# Thouless minimum principle and the Tamm–Dancoff upper bound

**Conventions.** $A$ and $B$ are real symmetric $n\times n$ matrices indexed by particle–hole pairs. The excitation energies $\omega$ solve the linear-response (random-phase) equations

$$AX+BY=\omega X,\qquad BX+AY=-\omega Y .$$

Put $K=A-B$, $M=A+B$, $p=X-Y$, $q=X+Y$, so that $p\cdot q=X\cdot X-Y\cdot Y$. The premise throughout is that **$K$ and $M$ are positive definite**. The Tamm–Dancoff approximation (TDA) drops $B$ and diagonalises $A=(K+M)/2$, with eigenvalues $0<t_1\le\dots\le t_n$.

## Problem 1. Normal modes

Show that the roots are real and come in pairs $\pm\omega_k$. Construct bases that diagonalise $K$, $M$ and the product $p\cdot q$ together.

**Solution.** The difference and the sum of the response equations are

$$Kp=\omega q,\qquad Mq=\omega p. \tag{1}$$

The matrix $K^{1/2}MK^{1/2}$ is symmetric and positive definite. It has orthonormal eigenvectors $w_k$ with eigenvalues $\omega_k^2$; order them as $0<\omega_1\le\dots\le\omega_n$. Define

$$p_k=\omega_k^{1/2}K^{-1/2}w_k,\qquad q_k=\omega_k^{-1/2}K^{1/2}w_k .$$

Substitution shows that $(p_k,\pm q_k)$ solves (1) with $\omega=\pm\omega_k$. These $2n$ vectors are independent, so they exhaust the spectrum. Orthonormality of the $w_k$ gives

$$p_j\cdot q_k=\delta_{jk},\qquad p_j\cdot Kp_k=q_j\cdot Mq_k=\omega_k\delta_{jk}. \tag{2}$$

Their completeness gives $\sum_k\omega_k\,q_kq_k^{T}=K$.

## Problem 2. The minimum principle

Prove Thouless's principle,

$$\omega_1=\min_{p\cdot q\ne0}\rho(p,q),\qquad \rho(p,q)=\frac{p\cdot Kp+q\cdot Mq}{2\,|p\cdot q|}, \tag{3}$$

and find the minimisers.

**Solution.** The change $q\to-q$ leaves $\rho$ unchanged, so take $p\cdot q>0$. Expand $p=\sum_k a_kp_k$ and $q=\sum_k b_kq_k$. By (2),

$$\rho=\frac{\sum_k\omega_k(a_k^2+b_k^2)}{2\sum_k a_kb_k}.$$

Subtract $\omega_1$ and complete the square:

$$\rho-\omega_1=\frac{\sum_k\left[(\omega_k-\omega_1)(a_k^2+b_k^2)+\omega_1(a_k-b_k)^2\right]}{2\sum_k a_kb_k}. \tag{4}$$

No term of the numerator is negative, so $\rho\ge\omega_1$. Equality means $a_k=b_k$ for every $k$, with both zero wherever $\omega_k>\omega_1$. The minimisers with $p\cdot q>0$ are therefore the solutions of (1) at $\omega=\omega_1$. By (4), an error of order $\delta$ in the vectors gives an error of order $\delta^2$ in the energy.

## Problem 3. Paired subspaces

Restrict the trial vectors to $p=Uu$, $q=Vv$. Here $U$ and $V$ are $n\times m$ matrices and $G=U^TV$ is invertible. Derive the projected equations. Show that their lowest positive root, the Ritz value $\theta_1$, approaches $\omega_1$ from above as the subspaces grow.

**Solution.** For $p\cdot q>0$,

$$\nabla_p\rho=\frac{Kp-\rho q}{p\cdot q},\qquad \nabla_q\rho=\frac{Mq-\rho p}{p\cdot q}.$$

At a stationary point within the subspaces, with value $\theta$, the first gradient is orthogonal to the columns of $U$ and the second to those of $V$:

$$\tilde Ku=\theta\,Gv,\qquad \tilde Mv=\theta\,G^Tu,\qquad \tilde K=U^TKU,\quad \tilde M=V^TMV. \tag{5}$$

An invertible $G$ implies that $U$ and $V$ have full column rank, so $\tilde K$ and $\tilde M$ are positive definite. Replacing $V$ by $VG^{-1}$ keeps its span and turns $G$ into the unit matrix. Then (5) has the form (1), and Problem 1 gives real roots $\pm\theta_k$ with $0<\theta_1\le\dots\le\theta_m$.

In this basis $p\cdot q=u\cdot v$, so $\rho(Uu,Vv)$ is the functional (3) of the projected problem. Hence

$$\theta_1=\min_{u\cdot v\ne0}\rho(Uu,Vv)\ge\omega_1 .$$

Adding columns to $U$ and $V$, with $G$ kept invertible, enlarges the trial set and cannot raise $\theta_1$. At $m=n$ the trial set is the full space and $\theta_1=\omega_1$.

## Problem 4. Higher roots

Show that $\theta_k\ge\omega_k$ for every $k\le m$.

**Solution.** Put

$$\zeta=\begin{pmatrix}p\\q\end{pmatrix},\qquad H=\begin{pmatrix}K&0\\0&M\end{pmatrix},\qquad J=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Equation (1) becomes $J\zeta=\omega^{-1}H\zeta$. Since $J$ is symmetric and $H$ is positive definite, the Courant–Fischer theorem applies. The $k$th largest eigenvalue is $1/\omega_k$, so

$$\frac1{\omega_k}=\max_{\dim S=k}\ \min_{0\ne\zeta\in S}\ \frac{2\,p\cdot q}{p\cdot Kp+q\cdot Mq}. \tag{6}$$

The same theorem applied to (5) gives $1/\theta_k$ as this expression with $S$ confined to vectors $(Uu,Vv)$. Confining $S$ cannot raise the maximum, so $\theta_k\ge\omega_k$. For nested subspaces each $\theta_k$ is non-increasing in $m$.

## Problem 5. The Tamm–Dancoff bound

(a) Show that $\omega_1\le t_1$, and give a condition for strict inequality. (b) Extend the bound to every $k$. (c) Sharpen (a) without a further diagonalisation.

**Solution.** (a) The choice $p=q=x$ means $Y=0$, and

$$\rho(x,x)=\frac{x\cdot(K+M)x}{2\,x\cdot x}=\frac{x\cdot Ax}{x\cdot x}.$$

From here on let $x$ be a unit eigenvector of $A$ for $t_1$. Then (3) gives $\omega_1\le t_1$. If equality holds, $(x,x)$ is a minimiser and solves (1). This forces $Kx=Mx$, that is $Bx=0$. So $Bx\ne0$ implies $\omega_1<t_1$.

(b) Confine $S$ in (6) to vectors with $p=q$. The quotient becomes $p\cdot p/(p\cdot Ap)$, whose max–min value is $1/t_k$. Hence

$$\omega_k\le t_k,\qquad k=1,\dots,n. \tag{7}$$

(c) Take $p=sx$ and $q=x/s$ with $s>0$:

$$\rho=\tfrac12\left(s^2\,x\cdot Kx+s^{-2}\,x\cdot Mx\right).$$

The minimum over $s$ is the geometric mean of $x\cdot Kx=t_1-x\cdot Bx$ and $x\cdot Mx=t_1+x\cdot Bx$. Thus

$$\omega_1\le\sqrt{t_1^2-(x\cdot Bx)^2}\le t_1. \tag{8}$$

## Problem 6. A separable interaction

Let $K=\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_n)$ with $0<\varepsilon_1<\dots<\varepsilon_n$. Let $B=\kappa\,dd^T$ with $\kappa>0$ and all $d_i\ne0$. Then $A=K+\kappa\,dd^T$, and $M=K+2\kappa\,dd^T$ is positive definite. Locate the roots. Find the strengths $F_k=\omega_k(d\cdot q_k)^2$ and their sum, and compare with the TDA.

**Solution.** Write $f_i=\varepsilon_id_i^2$ for the uncoupled strengths. Try

$$p=C\omega\,(K^2-\omega^2)^{-1}d,\qquad q=CK(K^2-\omega^2)^{-1}d .$$

Then $Kp=\omega q$ holds, and $Mq-\omega p=C\,\Phi(\omega)\,d$. The roots therefore solve

$$\Phi(\omega)=1+2\kappa\sum_i\frac{f_i}{\varepsilon_i^2-\omega^2}=0. \tag{9}$$

Between neighbouring poles $\Phi$ rises from $-\infty$ to $+\infty$. Above $\varepsilon_n$ it rises from $-\infty$ to 1. This accounts for all $n$ positive roots:

$$\varepsilon_1<\omega_1<\varepsilon_2<\omega_2<\dots<\varepsilon_n<\omega_n .$$

In particular $\omega_1$ stays below $\varepsilon_2$ however large $\kappa$ is.

At a root, (9) gives $d\cdot q=-C/(2\kappa)$. The normalisation $p\cdot q=1$ fixes $C$, and

$$F_k=\left[4\kappa^2\sum_i\frac{f_i}{(\varepsilon_i^2-\omega_k^2)^2}\right]^{-1}. \tag{10}$$

The completeness relation of Problem 1 gives $\sum_kF_k=d\cdot Kd=\sum_if_i$.

In the TDA the unit eigenvectors are $x_k\propto(K-t_k)^{-1}d$, and the $t_k$ solve

$$1+\kappa\sum_i\frac{d_i^2}{\varepsilon_i-t}=0. \tag{11}$$

The TDA strengths $t_k(d\cdot x_k)^2$ add up to $d\cdot Ad=\sum_if_i+\kappa(d\cdot d)^2$, which exceeds the uncoupled sum.

## Problem 7. Eight electrons in a spherical well

Eight electrons of mass $m^*$ fill the 1s and 1p shells of a hard-wall sphere of radius $R$. The well stands for the whole static mean field. The model's residual interaction is $\tfrac12\kappa D^2$, kept in its direct (ring) terms, with

$$D=\sum_jz_j,\qquad \kappa=\frac{e^2}{4\pi\epsilon_0\epsilon_rR^3},$$

where $\epsilon_r$ is the relative permittivity of a uniform background. Reduce the dipole response to Problem 6.

**Solution.** Measure lengths in $R$ and energies in $E_0=\hbar^2/(2m^*R^2)$. Then $f_i$ and $F_k$ are oscillator strengths, and $\kappa$ is replaced by

$$g=\frac{\kappa R^2}{E_0}=\frac{2R}{a_0}\,\frac{m^*}{\epsilon_rm_e},$$

with $a_0$ the Bohr radius. An orbital of angular momentum $l$ has energy $\xi^2$, where $\xi$ is a zero of the spherical Bessel function $j_l$. Its normalised radial function $\sqrt2\,j_l(\xi r)/|j_{l+1}(\xi)|$ has a slope of magnitude $\sqrt2\,\xi$ at the wall.

With real orbitals the interaction adds $g\,z_\alpha z_\beta$ to both $A$ and $B$, where $z_\alpha$ is the matrix element of $z$ for the pair $\alpha$. Call the pairs that join a filled shell $(l,\xi)$ to an empty shell $(l'=l\pm1,\eta)$ a channel. They share the energy $\varepsilon_i=\eta^2-\xi^2$. Their combination with weights $z_\alpha$ couples with $d_i^2=\sum_\alpha z_\alpha^2$. The orthogonal combinations decouple and are dropped, so roots are counted within the coupled block.

Let $\psi$ be the filled orbital and $\psi'$ the empty one. Apply Green's identity to $\psi'$ and $z\psi$, then to $\psi'$ and $\partial_z\psi$:

$$\varepsilon_i^2\langle\psi'|z|\psi\rangle=-2\varepsilon_i\langle\psi'|\partial_z\psi\rangle=2\oint_{r=1}\cos\theta\;\partial_r\psi'\,\partial_r\psi\;d\Omega ,$$

where $\theta$ is the polar angle. The radial dipole integral thus has magnitude $4\xi\eta/\varepsilon_i^2$. The squared matrix elements of $\cos\theta$, summed over the orientations, give $l_>/3$ with $l_>=\max(l,l')$. Spin gives a factor 2. Hence

$$f_i=\frac{32}{3}\,\frac{l_>\,\xi^2\eta^2}{(\eta^2-\xi^2)^3},\qquad d_i=\sqrt{f_i/\varepsilon_i}. \tag{12}$$

The model keeps $n=6$ channels:

| $i$ | channel | $\xi$ | $\eta$ | $\varepsilon_i$ | $f_i$ |
|---|---|---|---|---|---|
| 1 | 1p → 1d | 4.493 | 5.763 | 13.03 | 6.472 |
| 2 | 1p → 2s | 4.493 | 6.283 | 19.29 | 1.185 |
| 3 | 1s → 2p | 3.142 | 7.725 | 49.81 | 0.051 |
| 4 | 1p → 2d | 4.493 | 9.095 | 62.53 | 0.146 |
| 5 | 1p → 3s | 4.493 | 9.425 | 68.64 | 0.059 |
| 6 | 1s → 3p | 3.142 | 10.904 | 109.03 | 0.010 |

Their strengths add up to 7.92, out of the Thomas–Reiche–Kuhn sum of 8.

## Problem 8. A doped semiconductor nanocrystal

Apply the model to eight conduction electrons in a single isotropic band. Assume a radius of 10 nm, a mass ratio $m^*/m_e$ of 0.2 and a relative permittivity of 12, inside and outside the sphere. Find the strongest root and test (8).

**Solution.** The energy unit $E_0$ is 1.90 meV and the coupling $g$ is 6.30. By (9) and (10) the lowest root has strength 4.91. This is more than half of the total, so it is the strongest root. From (11), $x\cdot Bx=g(d\cdot x)^2$ corresponds to 4.45 meV. The three members of (8) are:

| quantity | energy (meV) |
|---|---|
| $\omega_1$ | 29.68 |
| $\sqrt{t_1^2-(x\cdot Bx)^2}$ | 29.84 |
| $t_1$ | 30.17 |

In this model the rescaling of $p$ against $q$ removes 67 % of the TDA excess.

## Problem 9. The collective dipole mode of Na₈

Model Na₈ by eight electrons, one per atom, with $m^*=m_e$ and $\epsilon_r=1$ in a well of assumed radius 0.6 nm. (a) Identify the collective mode, defined as the root of largest strength. (b) Compute Ritz values for

$$V=\left(K^{-1}d,\ K^{-3}d,\ \dots,\ K^{1-2m}d\right),\qquad U=K^{-1}V .$$

(c) Decide which Ritz and TDA values bound the collective mode.

**Solution.** (a) Now $E_0$ is 0.106 eV and $g$ is 22.7. The two lowest uncoupled energies are 1.38 eV and 2.04 eV. The root $\omega_1$ lies between them, at 1.89 eV, with strength 0.701. The root $\omega_2$ lies at 2.53 eV and has strength 6.89, or 87 % of the six-channel sum. The collective mode of the model is the second root.

(b) The columns of $V$ are independent, because the $\varepsilon_i$ are distinct and no $d_i$ vanishes. So $G=V^TK^{-1}V=\tilde K$ is positive definite. Equation (5) gives $u=\theta v$ and reduces to

$$V^TMV\,v=\theta^2\,V^TK^{-1}V\,v .$$

For $m=1$, with $S_j=d\cdot K^jd$,

$$\theta_1^2=\frac{S_{-1}\,(1+2gS_{-1})}{S_{-3}} .$$

The subspaces are nested, and both Ritz values descend as Problem 4 requires:

| trial space | first value (eV) | second value (eV) |
|---|---|---|
| paired, $m=1$ | 2.39122 | none |
| paired, $m=2$ | 1.92060 | 2.56098 |
| paired, $m=3$ | 1.88550 | 2.52742 |
| full space: $\omega_1$, $\omega_2$ | 1.88547 | 2.52734 |
| $p=q$ (TDA): $t_1$, $t_2$ | 1.91890 | 2.83697 |

(c) Every Ritz or TDA entry in the first column lies above $\omega_1$, as (3) demands. All of them lie below $\omega_2$, so none is an upper bound for the collective mode. That mode is bounded by the values of its own index: $\theta_2$ for $m\ge2$, and $t_2$ by (7).

The coupling $g$ is varied in the figure, with the $\varepsilon_i$ and $f_i$ of the six channels held fixed, to show the two lowest roots and their TDA values. For $g>0$ each $t_k$ lies above the $\omega_k$ of its own index, but $\omega_1$ and $t_1$ level off below $\varepsilon_2$, while $\omega_2$ and $t_2$ climb above it and draw apart. At the Na₈ value $g=22.7$, marked by the vertical line, $t_1$ is close to $\omega_1$ and far below the collective root $\omega_2$.

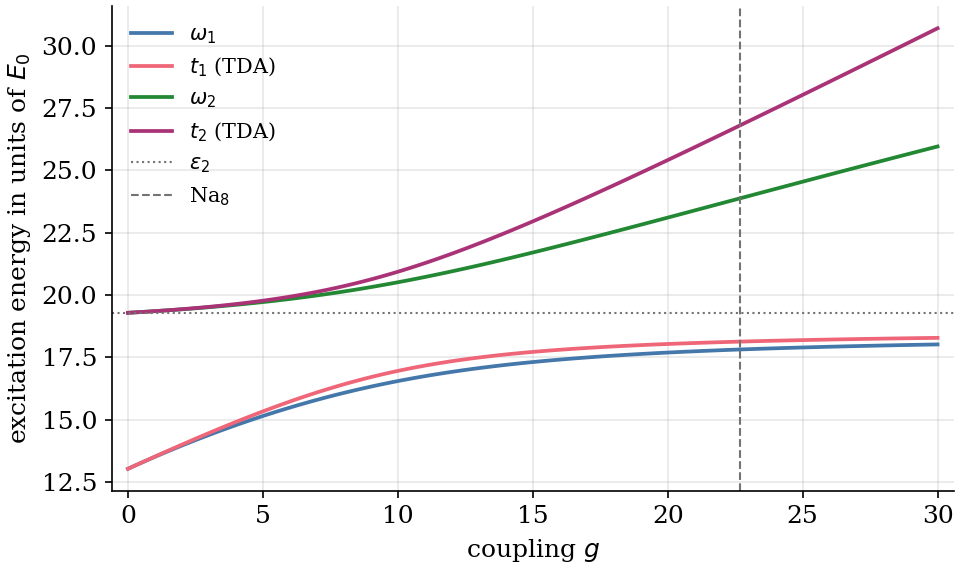

For this model of Na₈ the TDA raises the summed strength from 7.92 to 15.1. It places the collective dipole mode at 2.84 eV, which is 0.31 eV, or 12 %, above the full response value of 2.53 eV.